# Fisher–Langer expansion and the resistivity anomaly at a Curie point

The product of two nearby spins contains the energy operator. Electrons scattered through large angles probe such products, so $d\rho/dT$ takes on the singularity of the heat capacity. Sections 1 and 2 derive this from scaling. For a scatterer of two spins that form one of the equivalent bonds of the spin Hamiltonian it is an identity (Sections 3 and 4), and a scatterer of four spins adds the background (Section 5).

## 1. Resistivity as a sum over spin pairs

Premises:

- The electrons are free and three-dimensional, with mass $m_e$, Fermi wave number $k_F$, density $n_e=k_F^3/3\pi^2$ and $k_BT\ll E_F$.
- $N$ Ising spins $s_i=\pm1$, of number density $n_s$, sit at positions $\mathbf R_i$ in zero field. Their Hamiltonian $H$ is a function of the $s_i$.
- An electron feels $V=-g\,\sigma_z\sum_i s_i\,\delta(\mathbf r-\mathbf R_i)$, with $\sigma_z$ its Pauli matrix. Since $V$ commutes with $H$, the scattering is elastic.
- The resistivity is taken to order $g^2$, with a rigidly shifted Fermi sphere as the electron distribution.

Define the correlation function and the structure factor by

$$G_{ij}=\langle s_is_j\rangle,\qquad \chi(\mathbf q)=\frac1N\sum_{ij}G_{ij}\,e^{i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}.\tag{1}$$

The square of the magnetisation is not subtracted from $G_{ij}$. Write $\bar\chi(q)$ for the average of $\chi$ over the directions of $\mathbf q$.

With the density of states per spin and volume $D_F=m_ek_F/2\pi^2\hbar^2$, the golden rule gives the transport rate

$$\frac1\tau=\frac{2\pi}{\hbar}g^2n_sD_F\int\frac{d\Omega}{4\pi}(1-\cos\theta)\,\bar\chi(q),\qquad q=2k_F\sin\frac\theta2 .$$

Put $x=q/2k_F$. Then $1-\cos\theta=2x^2$ and $d\Omega/4\pi=2x\,dx$, and $\rho=m_e/n_ee^2\tau$ becomes

$$\rho=\rho_\infty\int_0^1 4x^3\,\bar\chi(2k_Fx)\,dx,\qquad \rho_\infty=\frac{3\pi m_e^2g^2n_s}{e^2\hbar^3k_F^2}.\tag{2}$$

Uncorrelated spins have $\chi=1$ and $\rho=\rho_\infty$. The weight $4x^3$ is largest at $q=2k_F$, and $15/16$ of it lies at $q>k_F$.

The direction average of $e^{i\mathbf q\cdot\mathbf r}$ is $j_0(qr)=\sin(qr)/qr$. Inserting (1) in (2), with $r_{ij}=|\mathbf R_i-\mathbf R_j|$, gives

$$\frac{\rho}{\rho_\infty}=\frac1N\sum_{ij}f(2k_Fr_{ij})\,G_{ij},\tag{3}$$

$$f(y)=\frac4{y^4}\int_0^y v^2\sin v\,dv=\frac{4}{y^4}\left[2y\sin y+(2-y^2)\cos y-2\right],\qquad f(0)=1 .$$

The integral over $v$ rises for $y<\pi$ and falls for $\pi<y<2\pi$. It crosses zero at $y_0=$ 4.09, so $f>0$ for $y<y_0$ and $f<0$ for $y_0<y<2\pi$.

## 2. The general statement

Take a periodic lattice of dimension $d$ and spacing $a$, with a continuous transition at $T_c$. Let $t=(T-T_c)/T_c$ and let the correlation length be $\xi\propto|t|^{-\nu}$. Upper and lower signs refer to $t>0$ and $t<0$. The energy per site is $u$ and the heat capacity is $C=du/dT$. For non-integer $\alpha<1$ their singular parts are

$$C_s=C_\pm|t|^{-\alpha},\qquad u_s=\pm\frac{T_cC_\pm}{1-\alpha}|t|^{1-\alpha}.\tag{4}$$

**Short-distance premise.** For $r\ll\xi$ the product $s_0s_{\mathbf r}$ is a sum of local operators with coefficients analytic in $t$ (operator product expansion). The product is even under spin reversal, and the leading even operators are the identity and the energy. Averaging gives

$$G(\mathbf r,t)=G_{\rm reg}(\mathbf r,t)+b(\mathbf r)\,u_s(t)+\dots\tag{5}$$

Here $G_{\rm reg}$ is analytic in $t$, and the dots stand for singular terms of higher order in $|t|$. Analyticity of the coefficients makes $b(\mathbf r)$ the same on both sides of $T_c$.

**Scaling premise.** For $r\gg a$, $G$ equals $r^{-(d-2+\eta)}$ times a function of $t\,r^{1/\nu}$. Each power $|t|^p$ in (5) therefore comes with $r^{p/\nu}$:

$$G=r^{-(d-2+\eta)}\left[b_0+b_1t\,r^{1/\nu}+b_2\,u_s(t)\,r^{(1-\alpha)/\nu}+\dots\right].\tag{6}$$

Take $G$ to be smooth away from $r=0$, so that these terms fix its transform at large $q$. By dimensional analysis $r^{-p}$ transforms into a constant times $q^{p-d}$. For $1/\xi\ll q\ll1/a$ this gives the **Fisher–Langer expansion**

$$\chi(q,t)=q^{-(2-\eta)}\left[c_0+c_1t\,q^{-1/\nu}+c_2^\pm|t|^{1-\alpha}q^{-(1-\alpha)/\nu}+\dots\right].\tag{7}$$

By (4), $c_2^+/c_2^-=-C_+/C_-$. The constant $\langle s\rangle^2$ to which $G$ tends below $T_c$ contributes at reciprocal lattice vectors and does not enter (7).

At $q\sim1/a$ the scaling premise is not available, but (5) is. Let $B$ be the lattice transform of $b$. At distances much larger than $1/\xi$ from every reciprocal lattice vector,

$$\chi(\mathbf q,t)=\chi_{\rm reg}(\mathbf q,t)+B(\mathbf q)\,u_s(t)+\dots\tag{8}$$

**Resistivity.** Take $d=3$, hyperscaling $2-\alpha=3\nu$, and $2k_F$ shorter than every nonzero reciprocal lattice vector. Then (8) covers the range of (2) except for $q\lesssim1/\xi$. In that region $\chi=q^{-(2-\eta)}X_\pm(q\xi)$, and the contribution to $\rho$ scales as

$$\int_0^{1/\xi}q^{1+\eta}X_\pm(q\xi)\,dq\propto\xi^{-(2+\eta)}\propto|t|^{\nu(2+\eta)} .$$

This exponent exceeds $1-\alpha$ by $1-\nu(1-\eta)$. For $\nu(1-\eta)<1$ the energy term is therefore the leading singularity. The same inequality makes $\int q^3B\,dq$ converge at small $q$.

Let $\bar B$ be the average of $B$ over directions and over the weight $4x^3$, and suppose $\bar B\ne0$. Differentiating (2) gives

$$\frac{d\rho}{dT}=A_\pm|t|^{-\alpha}+\text{background},\qquad A_\pm=\rho_\infty\bar B\,C_\pm,\qquad \frac{A_+}{A_-}=\frac{C_+}{C_-}.\tag{9}$$

The background collects the regular and the less singular terms. If $u_s\propto t\ln|t|$, the case denoted $\alpha=0$, the same steps give (9) with $-\ln|t|$ in place of $|t|^{-\alpha}$. Scaling then adds a term in $\ln r$ to $b_1$.

## 3. The smallest model: two spins

A model metal line contains identical clusters of spins at independent random positions and orientations. Cross terms between clusters average to zero at $q\ne0$, so the sums (1) and (3) run over one cluster.

A cluster of one spin has $s^2=1$ and $\rho=\rho_\infty$ at every temperature. Two spins are thus the smallest cluster with a temperature-dependent resistivity. For a pair at distance $a$, with $G_1=\langle s_1s_2\rangle$ and $f_1=f(2k_Fa)$,

$$\bar\chi(q)=1+j_0(qa)\,G_1,\qquad \frac{\rho_{\rm pair}}{\rho_\infty}=1+f_1G_1 .\tag{10}$$

**Isolated pair.** Let $H=-Js_1s_2$ with $J>0$, and write $K=J/k_BT$. The operator product expansion has a single term, $s_1s_2=-H/J$. Two states have energy $-J$ and two have $+J$, so

$$G_1=\tanh K,\qquad C_{\rm pair}=\frac{d(-JG_1)}{dT}=\frac{k_BK^2}{\cosh^2K},\qquad \frac{d\rho_{\rm pair}}{dT}=-\frac{\rho_\infty f_1}{J}\,C_{\rm pair}.\tag{11}$$

The slope of the resistivity is proportional to the heat capacity at every temperature. Both are analytic for $T>0$, because the partition function is a finite sum of exponentials.

**Pair in a lattice.** Now let the pair be one bond of an infinite Ising lattice, $H=-J\sum_{\langle ij\rangle}s_is_j$, with $z$ equivalent bonds at each site. The other spins of that lattice do not couple to the electrons. The product $s_1s_2$ is still the energy of the bond divided by $-J$, so $u=-\tfrac12zJG_1$. Equation (10) becomes

$$\bar\chi(q)=1-\frac{2j_0(qa)}{zJ}\,u,\qquad \frac{d\rho_{\rm pair}}{dT}=-\frac{2\rho_\infty f_1}{zJ}\,C .\tag{12}$$

These are (8) and (9) with no omitted terms, and with

$$B(q)=-\frac{2j_0(qa)}{zJ},\qquad \bar B=-\frac{2f_1}{zJ}.$$

Consequences:

- For $f_1\neq0$, $d\rho/dT$ has the exponent $\alpha$ and the amplitude ratio $C_+/C_-$ of the host lattice, whatever their values.
- The sign of the anomaly is that of $-f_1$. The slope is negative for $2k_Fa<y_0$ and positive for $y_0<2k_Fa<2\pi$.
- At $2k_Fa=y_0$ the anomaly vanishes although $C$ is singular. This is the case excluded by $\bar B\ne0$ in (9).

## 4. Closed form on the square lattice

Take the square lattice as host, so that $z=4$ and $u=-2JG_1$. Define

$$w=\coth2K,\qquad \kappa=2\tanh^22K-1,$$

and the complete elliptic integrals

$$\mathbf K=\int_0^{\pi/2}\frac{d\phi}{\sqrt{\cos^2\phi+\kappa^2\sin^2\phi}},\qquad \mathbf E=\int_0^{\pi/2}\sqrt{\cos^2\phi+\kappa^2\sin^2\phi}\;d\phi .$$

Onsager's solution for the infinite lattice in zero field gives, on both sides of the transition,

$$G_1=\frac w2\left[1+\frac2\pi\,\kappa\mathbf K\right].\tag{13}$$

The Curie point is at $\kappa=0$, where $w=\sqrt2$ and $K_c=\tfrac12\ln(1+\sqrt2)=$ 0.4407.

A prime denotes $d/dK$. The derivatives needed are

$$w'=-2(w^2-1),\qquad \kappa'=2w(1-\kappa^2),$$

$$\frac{d(\kappa\mathbf K)}{d\kappa}=\frac{\mathbf K-\mathbf E}{1-\kappa^2},\qquad \frac{d\mathbf E}{d\kappa}=\frac{\kappa(\mathbf K-\mathbf E)}{1-\kappa^2}.$$

They give the heat capacity in closed form:

$$G_1'=\frac{2w^2}{\pi}(\mathbf K-\mathbf E)-2\left(w-\frac1w\right)G_1,\qquad C=2k_BK^2G_1' .\tag{14}$$

Near $T_c$, $\kappa=-2\sqrt2K_ct+O(t^2)$. Also $\mathbf K=\ln(4/|\kappa|)$ and $\mathbf E=1$, each up to $O(\kappa^2\ln|\kappa|)$. With $L=\ln\left(\sqrt2/K_c|t|\right)$,

$$G_1=\frac1{\sqrt2}-\frac{4K_c}{\pi}\,t\left(L-\frac\pi4\right)+O(t^2\ln|t|),\tag{15}$$

$$\frac{C}{k_B}=\frac{8K_c^2}{\pi}\left(L-1-\frac\pi4\right)+O(t\ln|t|).\tag{16}$$

Hence $\alpha=0$, $C_+=C_-=8k_BK_c^2/\pi$ and $u_s=-(8JK_c/\pi)\,t\ln|t|$.

Inserted in (10), equation (15) yields a constant, a term linear in $t$ and a term in $t\ln|t|$. These are the three temperature dependences of (7) at $\alpha=0$. The resistivity is continuous at $T_c$, and its slope diverges as $-A_\pm\ln|t|$ with

$$A_+^{\rm pair}=A_-^{\rm pair}=-\frac{4K_c}{\pi}\,\frac{\rho_\infty}{T_c}\,f_1 .$$

## 5. Four spins: a product that is not a bond

Premise (5) also covers products that do not occur in $H$. The shortest of these lies across the diagonal of an elementary square. Let the four spins of one square couple to the electrons. Each has two neighbours at distance $a$ and one at $\sqrt2a$, so (3) gives

$$\frac{\rho_{\rm sq}}{\rho_\infty}=1+2f_1G_1+f_2G_2,\qquad f_2=f(2\sqrt2k_Fa),$$

where $G_2$ is the diagonal correlation.

The Toeplitz formula of the square-lattice Ising model gives the correlation across $n$ diagonal steps as an $n\times n$ determinant:

$$D_n=\det\left[p_{i-j}\right],\qquad p_l=\frac1\pi\int_0^\pi\frac{\cos l\theta-\lambda\cos(l+1)\theta}{\sqrt W}\,d\theta .\tag{17}$$

Here $W=1-2\lambda\cos\theta+\lambda^2$ and $\lambda=1/\sinh^22K=(1-\kappa)/(1+\kappa)$.

For $n=1$, $G_2=p_0$, and the numerator is $\tfrac12(W+1-\lambda^2)$. The two integrals that result are

$$\int_0^\pi\sqrt W\,d\theta=2(1+\lambda)\mathbf E,\qquad \int_0^\pi\frac{d\theta}{\sqrt W}=\frac{2\mathbf K}{1+\lambda}.$$

With $1+\lambda=w^2$ and $1-\lambda=\kappa w^2$,

$$G_2=\frac{w^2}{\pi}\left(\mathbf E+\kappa\mathbf K\right).\tag{18}$$

Eliminate $\kappa\mathbf K$ by (13) and use $G_1=-u/2J$:

$$G_2=-\frac{w}{2J}\,u+w^2\left(\frac{\mathbf E}{\pi}-\frac12\right).\tag{19}$$

This has the form (5). The energy appears with a coefficient analytic at $T_c$, so $b=-\sqrt2/2J$ on both sides. The singularity of the remaining term is of order $t^2\ln|t|$, one power of $t$ higher than $u_s$.

Differentiating (18) gives

$$G_2'=\frac{4w}{\pi}(\mathbf K-\mathbf E)-4\left(w-\frac1w\right)G_2=\frac{4\sqrt2}{\pi}(L-2)+O(t\ln|t|).\tag{20}$$

By (14) and (16), $G_2'-\sqrt2\,G_1'$ tends to the finite value $\sqrt2\,(1-4/\pi)$.

Define the dimensionless slope

$$\Lambda=\frac{T_c}{\rho_\infty}\frac{d\rho}{dT}=-\frac{K^2}{K_c}\,\frac{\rho'}{\rho_\infty}.$$

For the pair, (12) reads $\Lambda_{\rm pair}=-f_1C/2K_ck_B$. For the square, $\Lambda_{\rm sq}=-(K^2/K_c)(2f_1G_1'+f_2G_2')$, and near $T_c$

$$\Lambda_{\rm sq}=-\frac{2f_1+\sqrt2f_2}{2K_c}\,\frac{C}{k_B}+\sqrt2K_c\left(\frac4\pi-1\right)f_2+O(t\ln|t|).\tag{21}$$

The slope is a multiple of $C$ plus a finite background. The amplitudes of $-\ln|t|$ are

$$A_+^{\rm sq}=A_-^{\rm sq}=-\frac{4K_c}{\pi}\,\frac{\rho_\infty}{T_c}\left(2f_1+\sqrt2f_2\right).$$

The diagonal changes the size of the amplitudes and leaves their ratio equal to $C_+/C_-$.

## 6. Numbers

Set $T_c$ to the compiled Curie temperature of nickel, 627.5 K (Pajda 2001). The square-lattice model then has $J=K_ck_BT_c=$ 23.8 meV. The other parameters are assumed:

- spacing $a=$ 0.25 nm;
- Fermi wave number $k_F=$ 10 nm⁻¹;
- coupling $g=$ 5 meV nm³;
- density of scattering spins $n_s=$ 1 nm⁻³.

All results below belong to the model and are not properties of nickel.

These inputs give $k_BT_c/E_F=$ 0.014 and $\rho_\infty=$ 1.67 × 10⁻⁹ Ω m. Since $2k_Fa=$ 5.0 lies between $y_0$ and $2\pi$, the bond weight is negative: $f_1=$ −0.116. The diagonal weight is $f_2=$ −0.0413.

At $T=T_c$ the isolated pair (11) has $\rho/\rho_\infty=$ 0.952 and the finite heat capacity $C_{\rm pair}/k_B=$ 0.161. The pair in the lattice has $\rho/\rho_\infty=1+f_1/\sqrt2=$ 0.918 and a divergent heat capacity.

The table uses the closed forms (13), (14), (18) and (20). Its last column is the sum of the two explicit terms of (21).

| $t$ | $T$ (K) | $C/k_B$ | $\rho_{\rm pair}/\rho_\infty$ | $\Lambda_{\rm pair}$ | $\Lambda_{\rm sq}$ | Eq. (21) |
|---|---|---|---|---|---|---|
| -0.100 | 564.8 | 0.813 | 0.9007 | 0.1069 | 0.2615 | 0.2606 |
| -0.010 | 621.2 | 1.970 | 0.9148 | 0.2591 | 0.6418 | 0.6418 |
| -0.001 | 626.9 | 3.110 | 0.9176 | 0.4090 | 1.0173 | 1.0173 |
| 0.001 | 628.1 | 3.110 | 0.9185 | 0.4090 | 1.0173 | 1.0173 |
| 0.010 | 633.8 | 1.973 | 0.9213 | 0.2595 | 0.6427 | 0.6427 |
| 0.100 | 690.2 | 0.869 | 0.9357 | 0.1143 | 0.2794 | 0.2793 |

The resistivity of the pair rises monotonically through $T_c$, and the peak is in its slope. In every row $\Lambda_{\rm pair}$ is 0.132 times $C/k_B$.

For the square, the coefficient of $C/k_B$ in (21) is 0.329 and the background is −0.00704. In the two rows nearest $T_c$ the last two columns agree to better than one part in a thousand.

The slopes above and below $T_c$ are compared in the figure, which plots $\Lambda_{\rm pair}$ and $\Lambda_{\rm sq}$ against $|t|$ on a logarithmic axis at $2k_Fa=$ 5.0. For each cluster the two branches merge into one straight line as $|t|\to0$, so the divergence is logarithmic and $A_+=A_-$. The geometry of the scatterer sets the steepness of that line: with each decade closer to $T_c$, $\Lambda$ rises by 0.150 for the pair and by 0.375 for the square.

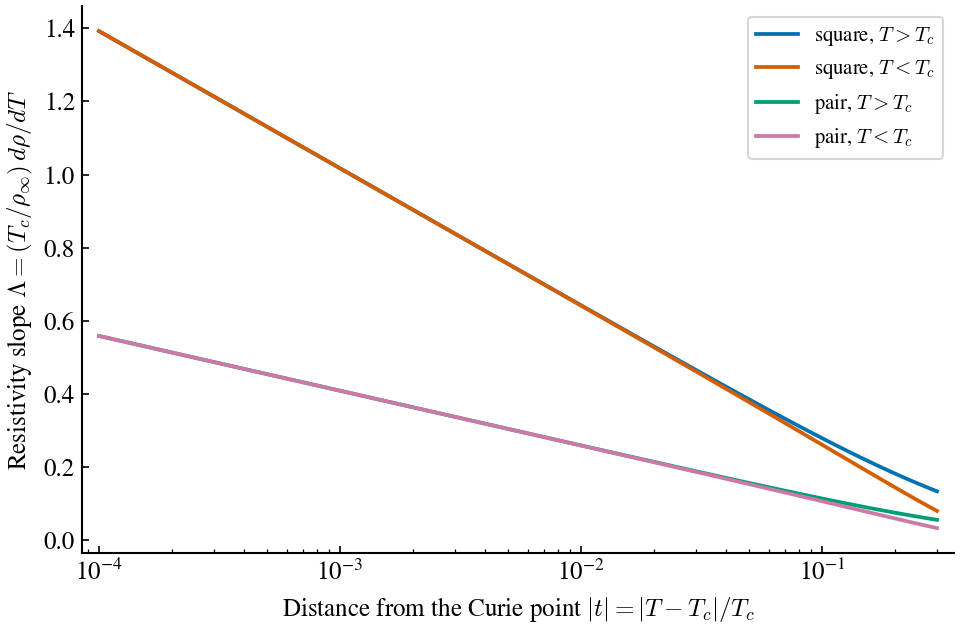

The amplitudes are $A_\pm^{\rm pair}=$ 1.73 × 10⁻¹³ Ω m/K and $A_\pm^{\rm sq}=$ 4.33 × 10⁻¹³ Ω m/K.

## 7. Comparison with the general expansion

The clusters reproduce the temperature dependence of (5), (8) and (9). The powers of $r$ in (6), which become the powers of $q$ in (7), concern $r\gg a$. They follow from (17) at larger $n$, with $r=\sqrt2\,na$.

**Critical term.** At $\lambda=1$ the entries are $p_l=1/\pi(l+\tfrac12)$, so the matrix is a Cauchy matrix. Cauchy's determinant formula and Wallis's product give for the critical values $D_n^c$

$$\frac{D_{n+1}^c}{D_n^c}=\prod_{l>n}\left(1-\frac1{4l^2}\right)=1-\frac1{4n}+O(n^{-2}).$$

Hence $D_n^c\propto r^{-1/4}$ at large $n$. This is the first term of (6) with $d=2$ and $\eta=1/4$.

**Energy term.** Near $\lambda=1$ the leading singularity of $p_l$ comes from small $\theta$, where the integrand is $(1-\lambda)/\sqrt{(1-\lambda)^2+\theta^2}$. Every entry therefore shifts by the same singular amount, $(2/\pi)\,\kappa\ln(1/|\kappa|)$.

To first order, $\ln D_n$ changes by this amount times the sum of all entries of the inverse matrix. For a Cauchy matrix $1/(x_i-y_j)$ that sum is $\sum_i(x_i-y_i)$. Here each difference is $1/2$ and the matrix carries a factor $1/\pi$, so the sum is $\pi n/2$. At fixed $n$ and $t\to0$,

$$D_n=D_n^c\left[1+n\kappa\ln\frac1{|\kappa|}+O(\kappa)\right]=D_n^c\left[1+2K_c\frac ra\,t\ln|t|+O(t)\right].\tag{22}$$

Division of the singular term by $u_s$ gives

$$b(r)=-\frac{\pi}{4J}\,\frac ra\,D_n^c .$$

For $n=1$ this is $-\sqrt2/2J$, as found from (19). For large $n$ it grows as $r^{-1/4}\,r$. This is the third term of (6) with $(1-\alpha)/\nu=1$, that is, $\nu=1$ at $\alpha=0$.

| | General | Square-lattice model |
|---|---|---|
| Singular energy | $\lvert t\rvert^{1-\alpha}$ | $t\ln\lvert t\rvert$ |
| Critical correlation, $r\gg a$ | $r^{-(d-2+\eta)}$ | $r^{-1/4}$ |
| Relative weight of the energy term | $r^{(1-\alpha)/\nu}$ | $r$ |
| $\bar B$ | average of $B$ in (2) | $-f_1/2J$ (pair), $-(2f_1+\sqrt2f_2)/2J$ (square) |
| $A_+/A_-$ | $C_+/C_-$ | $1$, equal to $C_+/C_-$ |

In both columns $k_F$ and the geometry of the scatterer enter the leading singularity of $\rho/\rho_\infty$ through the single factor $\bar B$, which is common to the two sides of $T_c$. This factor scales the anomaly and fixes its sign relative to $C_s$, and the heat capacity sets its exponent and amplitude ratio.